BEST PHOTON ENERGY FOR FINDING A SMALL DEFECT BURIED IN AN ABSORBER

Claim. A small inclusion scatters as E⁴. The host absorbs with an Urbach edge. The detected power per incident power then peaks where

  α(E) L = 4 E_U / E.

L is the total path length in the host, inward plus outward.

1. PREMISES AND CONVENTIONS

Symbols
- E = ħω: photon energy. Scattering is elastic, so incoming and outgoing light have the same E.
- α(E): absorption coefficient for power, not for amplitude.
- L₁, L₂: geometric path lengths in the host, surface to defect and defect to surface. L = L₁ + L₂. No refractive index is folded into L.
- S(E) = P_det / P_in: defect light reaching the detector, divided by the power incident on the surface. Background light is not part of S.

Premises
(a) The inclusion is a nonmagnetic sphere of radius r with kr ≪ 1, where k = nω/c. Leading order in kr is kept.
(b) Refractive dispersion is neglected: the host index n and the relative permittivity ε_i of the inclusion do not depend on E.
(c) Host absorption enters through the attenuation along L₁ and L₂. It is dropped from k, from the dipole strength and from the surface transmittances.
(d) The illuminated area A at the defect and the collection cone are fixed as E varies. The cone is narrow enough for one length L₂ to serve all collected rays.
(e) Light scatters once, and repeated reflections between surfaces are dropped.
(f) For 0 < E ≤ E₀ the host follows the Urbach law

  α(E) = α₀ exp[(E − E₀)/E_U],  with α₀, E₀, E_U > 0.

(g) The edge absorbs strongly enough over the path that α₀L > 4E_U/E₀.

2. WHY THE SCATTER GOES AS E⁴

Induced dipole.
By (a) the field is uniform across the sphere, with amplitude F along z. The potential obeys Laplace's equation inside and outside. Use R for the distance from the centre and θ for the angle from z. Try

  inside:  Φ = −F_in R cos θ
  outside:  Φ = −F R cos θ + q r³ cos θ / R².

The second outside term is the potential of a dipole p in a host of permittivity ε₀n², with p = 4πε₀n² r³ q.

Continuity of Φ at R = r:

  F_in = F − q.

Continuity of the normal displacement at R = r:

  ε_i F_in = n² (F + 2q).

Insert the first into the second:

  ε_i F − ε_i q = n² F + 2n² q
  q = βF,  β = (ε_i − n²)/(ε_i + 2n²).

Both boundary conditions are met at every θ, so the trial form is the solution. By (b), β does not depend on E. The defect scatters if ε_i ≠ n², which is assumed from here on.

Radiated power.
An oscillating dipole of amplitude p in a transparent host of index n radiates, averaged over time,

  dP/dΩ = n ω⁴ |p|² sin²θ / (32π² ε₀ c³).

The incident irradiance is

  I = ½ n ε₀ c |F|².

Put p = 4πε₀n² r³ βF into dP/dΩ and divide by I. The field F cancels:

  dσ/dΩ = (nω/c)⁴ r⁶ |β|² sin²θ = k⁴ r⁶ |β|² sin²θ.

Collected part.
Integrate over the collection cone Ω_c:

  σ_c = k⁴ r⁶ |β|² G,  G = ∫ sin²θ dΩ over Ω_c.

G is fixed by (d), and k = nE/(ħc) with n fixed by (b). Therefore

  σ_c = C E⁴,  C = (n/ħc)⁴ r⁶ |β|² G,

with C independent of E.

3. ATTENUATION ON THE WAY IN AND OUT

Along a path s in the host, dP/ds = −αP. Integration over a length ℓ gives the factor exp(−αℓ).

Let T₁ and T₂ be the surface transmittances for entry and exit. By (b) and (c) they do not depend on E.

Irradiance at the defect:

  I = T₁ P_in exp(−αL₁) / A.

Power scattered into the cone:

  P_c = I σ_c.

Power at the detector:

  P_det = T₂ exp(−αL₂) P_c.

Multiply the three relations. Elastic scattering gives both legs the same α, so the exponents add:

  S(E) = K E⁴ exp[−α(E) L],  K = T₁ T₂ C / A.

K is positive and independent of E. The split of L into L₁ and L₂ has dropped out of the exponent.

4. THE OPTIMUM

Logarithm of the signal.
The logarithm is increasing, so S and ln S peak at the same energy:

  ln S = ln K + 4 ln E − α(E) L.

Derivative.
The Urbach law gives dα/dE = α/E_U. Hence

  d(ln S)/dE = 4/E − α(E) L / E_U.

The first term is the gain from stronger scatter. The second is the loss from stronger absorption.

Optimum condition.
Set the derivative to zero at E = E*:

  α(E*) L = 4 E_U / E*.

Proof that this is the maximum.
The second derivative is

  d²(ln S)/dE² = −4/E² − α(E) L / E_U² < 0,

so the first derivative decreases strictly. It tends to +∞ as E → 0. At E₀ it equals 4/E₀ − α₀L/E_U, which is negative by (g). It therefore crosses zero once between 0 and E₀. S rises below E* and falls above it, so E* is the global maximum on 0 < E ≤ E₀.

If (g) fails, the derivative is positive at every E < E₀. S then rises all the way to E₀, and the largest value on the interval sits at that end point.

5. SOLVING FOR THE ENERGY

The optimum condition of section 4 contains E* on both sides. Write it out:

  α₀L exp[(E* − E₀)/E_U] = 4E_U/E*.

Set y = E*/E_U and collect the factors with y:

  y exp(y) = 4 exp(E₀/E_U) / (α₀L).

The right side is positive, so the principal branch W of the Lambert function gives the positive solution:

  E* = E_U W[4 exp(E₀/E_U) / (α₀L)].

Bracket for hand calculation.
Take the logarithm of the condition instead:

  E* = h(E*),  h(E) = E₀ − E_U ln[α₀L E/(4E_U)].

The function h decreases with E. Since E* < E₀, the value E_a = h(E₀) lies below h(E*) = E*. The distance follows by subtraction:

  E* − E_a = E_U ln(E₀/E*).

If E_a > 0, a second pass gives E_b = h(E_a). Since E_a < E*, this value lies above E*. Two passes thus enclose the optimum:

  E_a < E* < E_b.

6. CONSEQUENCES

Transmission at the optimum.
Define τ* = α(E*)L = 4E_U/E*. The host transmits exp(−τ*) over the total path. If E* > 4E_U, then τ* < 1, and the path is shorter than one absorption length 1/α(E*).

Cost of missing the optimum.
Let E = E* + δ, with E still in the interval of (f). The Urbach law gives α(E)L = τ* exp(δ/E_U). Divide S(E) by S(E*):

  S(E* + δ)/S(E*) = (1 + δ/E*)⁴ exp{−τ* [exp(δ/E_U) − 1]}.

Cost of working at one absorption length.
Suppose the energy is chosen from αL = 1, with α₀L ≥ 1. The Urbach law gives

  E_c = E₀ − E_U ln(α₀L).

The signal relative to the optimum is

  S(E_c)/S(E*) = (E_c/E*)⁴ exp(τ* − 1).

Shift with path length.
The logarithm of the optimum condition reads

  ln(α₀L) + (E* − E₀)/E_U + ln E* = ln(4E_U).

Differentiate with respect to ln L at fixed α₀, E₀ and E_U:

  1 + (1/E_U + 1/E*) dE*/d(ln L) = 0
  dE*/d(ln L) = −E_U E*/(E* + E_U).

A longer path moves the optimum to lower energy. The magnitude of this slope is smaller than E_U, so doubling L lowers E* by less than E_U ln 2.

Signal loss with path length.
Let S* = S(E*), with K held fixed. A change of L acts on S* directly and through E*. The indirect part vanishes, because the derivative of ln S with respect to E is zero at E*. The direct part leaves

  d(ln S*)/d(ln L) = −α(E*)L = −4E_U/E*.

Another power of E.
Replace (d) by a spot focused so that A ∝ 1/E², with the collection cone still fixed. The factor 1/A adds E², so S ∝ E⁶ exp(−αL). The steps of section 4 then give αL = 6E_U/E, provided α₀L > 6E_U/E₀. The factor 4 thus belongs to a fixed illuminated area.

7. NUMERICAL ILLUSTRATION: INCLUSION IN GALLIUM NITRIDE

Given: total path L = 0.4 mm in the crystal, inward plus outward.

The gallium nitride host is represented by a model Urbach edge with assumed parameters:
- E₀ = 3.4 eV
- α₀ = 10⁵ cm⁻¹
- E_U = 20 meV

The results below are those of this model. The inclusion satisfies (a), and its radius and permittivity cancel from every ratio.

Check of premise (g).
α₀L = 4000 and 4E_U/E₀ = 0.0235. The first is larger, so the optimum lies below E₀.

Bracket from section 5.
- First pass: E_a = 3.1591 eV.
- Distance from E_a up to the optimum: 1.46 meV.
- The second pass lies above the optimum by 0.0092 meV.

Optimum from the Lambert function.
- E* = 3.1606 eV
- vacuum wavelength hc/E* = 392.3 nm
- α(E*)L = 4E_U/E* = 0.0253
- α(E*) = 0.633 cm⁻¹
- host transmission over the total path = 97.5 %

Missing the optimum by 3E_U = 60 meV.
- On the low side: S/S* = 0.949.
- On the high side: S/S* = 0.665.
In this model an error of this size costs more signal on the high side.

How does the signal fall off on either side of the optimum? The plot shows S/S* against photon energy, with and without host absorption, for L = 0.4 mm, E₀ = 3.4 eV, α₀ = 10⁵ cm⁻¹ and E_U = 20 meV. Below E* the signal falls slowly and stays close to the E⁴ curve without absorption, while above E* absorption cuts it off steeply, with much of it already lost where αL = 1.

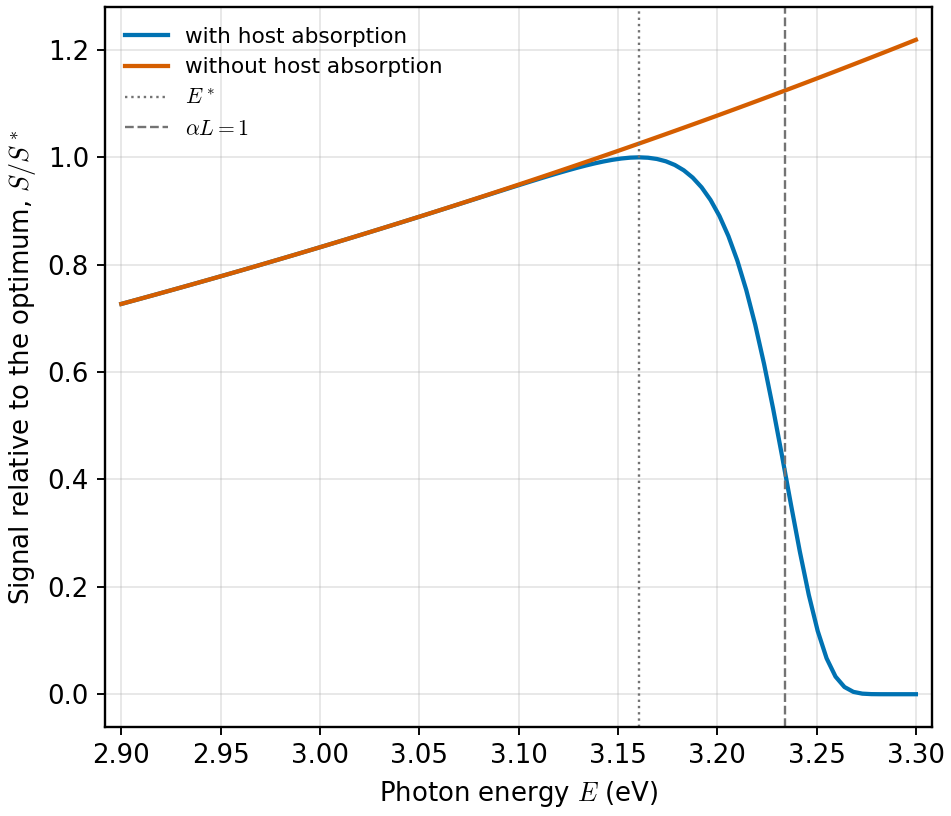

Working at αL = 1.
- E_c = 3.2341 eV
- S(E_c)/S(E*) = 0.414

Doubling the path to 0.800 mm.
- The optimum moves down by 13.8 meV.
- The signal at the new optimum is 0.983 of the signal at the old one, with K held fixed.

Result: for the 0.4 mm path the model inclusion is best sought at 3.1606 eV, which lies 239 meV below E₀.